\textbf{Student:} For HF on zirconium dioxide, the crossover temperature between self-limiting modification and spontaneous etching is written as an enthalpy divided by an entropy. If both depend on temperature, how can that quotient be a solution?

\textbf{Lecturer:} It assumes that the two reactions have equal reaction heat capacities. To see where this enters, take a model in which the self-limiting reaction (SL) leaves a surface oxyfluoride and the spontaneous etch (SE) exposes fresh oxide:
\begin{equation}
\begin{aligned}
\text{SL:}\quad &\mathrm{ZrO_2(s)+2\,HF(g)\to ZrOF_2(surf)+H_2O(g)},\\
\text{SE:}\quad &\mathrm{ZrO_2(s)+4\,HF(g)\to ZrF_4(g)+2\,H_2O(g)}.
\end{aligned}
\end{equation}
Both are counted per mole of Zr on the same surface. The gases are ideal, their partial pressures are fixed, and oxide and oxyfluoride have unit activity. Each reaction has $\Delta G=\Delta H^\circ-T\Delta S^\circ+RT\ln Q$, with the pressures in the reaction quotient $Q$ divided by the standard pressure. Let $\delta H$, $\delta S$ and $\delta C_p$ denote standard reaction quantities, SE minus SL. Then
\begin{equation}
\begin{aligned}
D(T)&=\Delta G_{\mathrm{SE}}-\Delta G_{\mathrm{SL}}=\delta H(T)-T\,\delta S(T)+RT\ln q,\\
q&=\frac{Q_{\mathrm{SE}}}{Q_{\mathrm{SL}}}=\frac{p_{\mathrm{ZrF_4}}\,p_{\mathrm{H_2O}}}{p_{\mathrm{HF}}^2}.
\end{aligned}
\label{eq:D}
\end{equation}
We call self-limitation favoured where $D>0$.

\textbf{Student:} I see no heat capacity yet.

\textbf{Lecturer:} It enters when we freeze $\delta H$ and $\delta S$ at their values $h$ and $s$ at a reference temperature $T_r$. That makes $D$ a straight line, which vanishes at
\begin{equation}
T_0=\frac{h}{\sigma},\qquad \sigma=s-R\ln q.
\label{eq:T0}
\end{equation}
We take $h$ and $\sigma$ positive, so self-limitation is favoured below $T_0$. But Kirchhoff's law gives $d\,\delta H/dT=\delta C_p$, and likewise $d\,\delta S/dT=\delta C_p/T$. Freezing the two therefore means setting $\delta C_p=0$.

\textbf{Student:} One reaction keeps the zirconium on the surface and the other puts it in the gas. I won't grant you equal heat capacities.

\textbf{Lecturer:} Then let $\delta C_p$ be a constant $c$ over an interval containing $T_r$ and the crossing. Integration gives
\begin{equation}
\delta H=h+c\,(T-T_r),\qquad \delta S=s+c\ln\frac{T}{T_r},
\end{equation}
and Eq.~\eqref{eq:D} becomes
\begin{equation}
D=h-\sigma T-c\,\phi(T),\qquad \phi(T)=T\ln\frac{T}{T_r}-T+T_r.
\end{equation}
With $\epsilon=c/\sigma$, the new crossover $T_\times$ obeys
\begin{equation}
T_\times=T_0-\epsilon\,\phi(T_\times).
\label{eq:root}
\end{equation}

\textbf{Student:} Now the unknown stands on both sides.

\textbf{Lecturer:} Expand in $\epsilon$. Putting $T_0$ on the right gives the first correction. Substituting once more, with $\phi'(T)=\ln(T/T_r)$, gives the second:
\begin{equation}
T_\times=T_0-\epsilon\,\phi(T_0)+\epsilon^2\phi(T_0)\ln\frac{T_0}{T_r}+O(\epsilon^3).
\label{eq:series}
\end{equation}

\textbf{Student:} Suppose $c$ is negative. The enthalpy in the numerator falls on heating, so surely the crossover falls too.

\textbf{Lecturer:} It rises, because the entropy falls as well. The derivative $\phi'$ is negative below $T_r$ and positive above, so $\phi$ has its minimum, zero, at $T_r$. By Eq.~\eqref{eq:root}, a crossing away from $T_r$ shifts with the sign opposite to that of $c$. Near $T_r$ the enthalpy and entropy corrections cancel to first order in $T-T_r$, leaving $\phi\simeq(T-T_r)^2/(2T_r)$.

\textbf{Student:} With that cancellation, does the correction matter at 0.2 torr of HF?

\textbf{Lecturer:} Give the model these assumed parameters: $h=100$ kJ/mol and $s=80$ J/(mol K) at $T_r=300$ K, a constant $c=-20$ J/(mol K) from there up to 1000 K, and partial pressures of 0.01 torr for water and 0.01 torr for $\mathrm{ZrF_4}$. The resulting numbers belong to this model, not to the real oxide.

We find $\sigma=129.8$ J/(mol K), $T_0=770.3$ K and $\epsilon=-0.154$. At $T_0$ the enthalpy correction changes $D$ by $-9.4$ kJ/mol, while the entropy correction adds $14.5$ kJ/mol and outweighs it. Their sum divided by $\sigma$ is the first correction,
\begin{equation}
-\epsilon\,\phi(T_0)=39.5\ \mathrm{K},
\end{equation}
or 5.1 per cent of $T_0$.

\textbf{Student:} Why should I trust one term? And a curved $D$ could cross zero twice.

\textbf{Lecturer:} The slope is $dD/dT=-\sigma-c\ln(T/T_r)$. On our interval it is greatest at the upper end, where it is still negative, $-106$ J/(mol K). Since $D$ is positive at the lower end and negative at the upper, there is one crossing in the interval, with self-limitation favoured below it.

The second-order term in Eq.~\eqref{eq:series} adds 5.7 K. Solving Eq.~\eqref{eq:root} numerically gives $T_\times=816.7$ K, a shift of 46.4 K, of which the first correction supplies 85 per cent.

\textbf{Student:} How does that compare with changing the HF pressure?

\textbf{Lecturer:} Multiply $p_{\mathrm{HF}}$ by $f$ at fixed product pressures. By Eq.~\eqref{eq:D}, $D$ changes by $-2RT\ln f$. To bring the crossing back to $T_0$, this must cancel $-c\,\phi(T_0)$, so
\begin{equation}
f=\exp\left[-\frac{c\,\phi(T_0)}{2RT_0}\right]=1.49.
\end{equation}
You would need 0.30 torr. If you stay at 0.2 torr, then between 770.3 K and 816.7 K Eq.~\eqref{eq:T0} favours etching, while the model with its heat capacity difference still favours self-limitation.

Over what range of temperature does each description favour self-limitation? The plot of $D(T)$ at 0.2 torr of HF and fixed product pressures shows the frozen straight line staying positive up to $T_0=770.3$ K, while the curve with $c=-20$ J/(mol K), tangent to it at $T_r$, bends above it and stays positive up to $T_\times=816.7$ K. Raising the HF pressure to 0.30 torr lowers that curve just enough to bring its zero back to $T_0$.

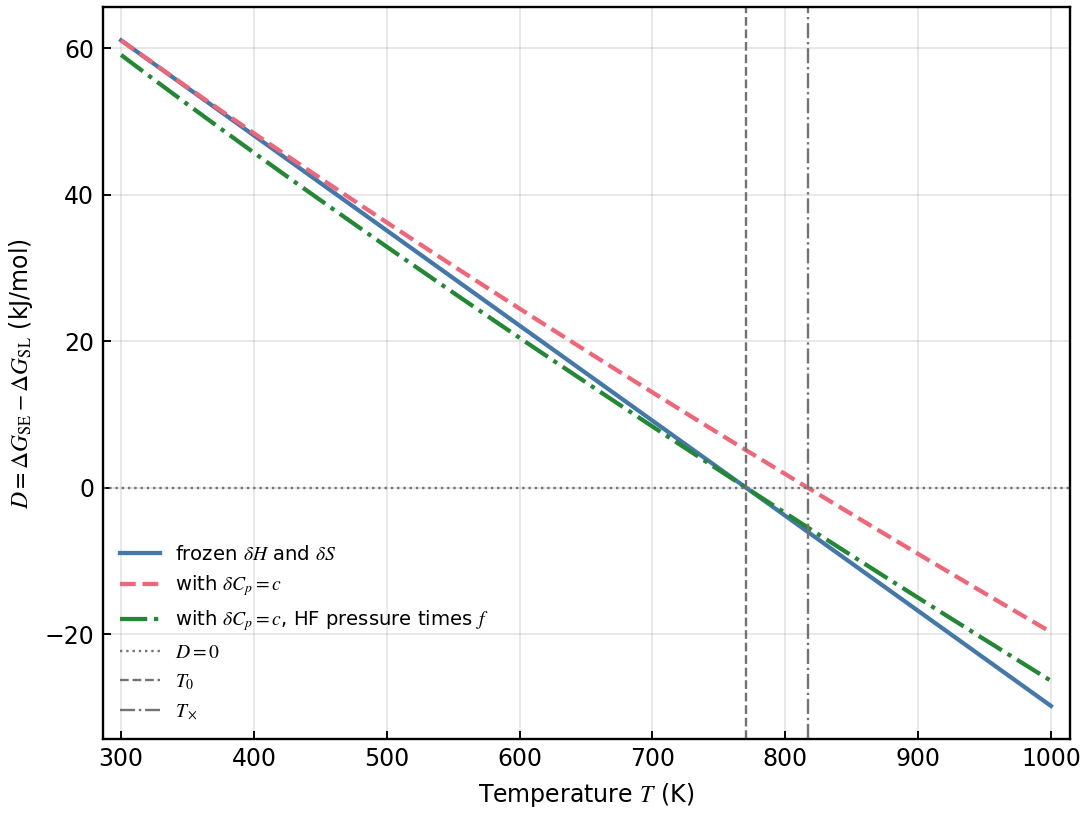

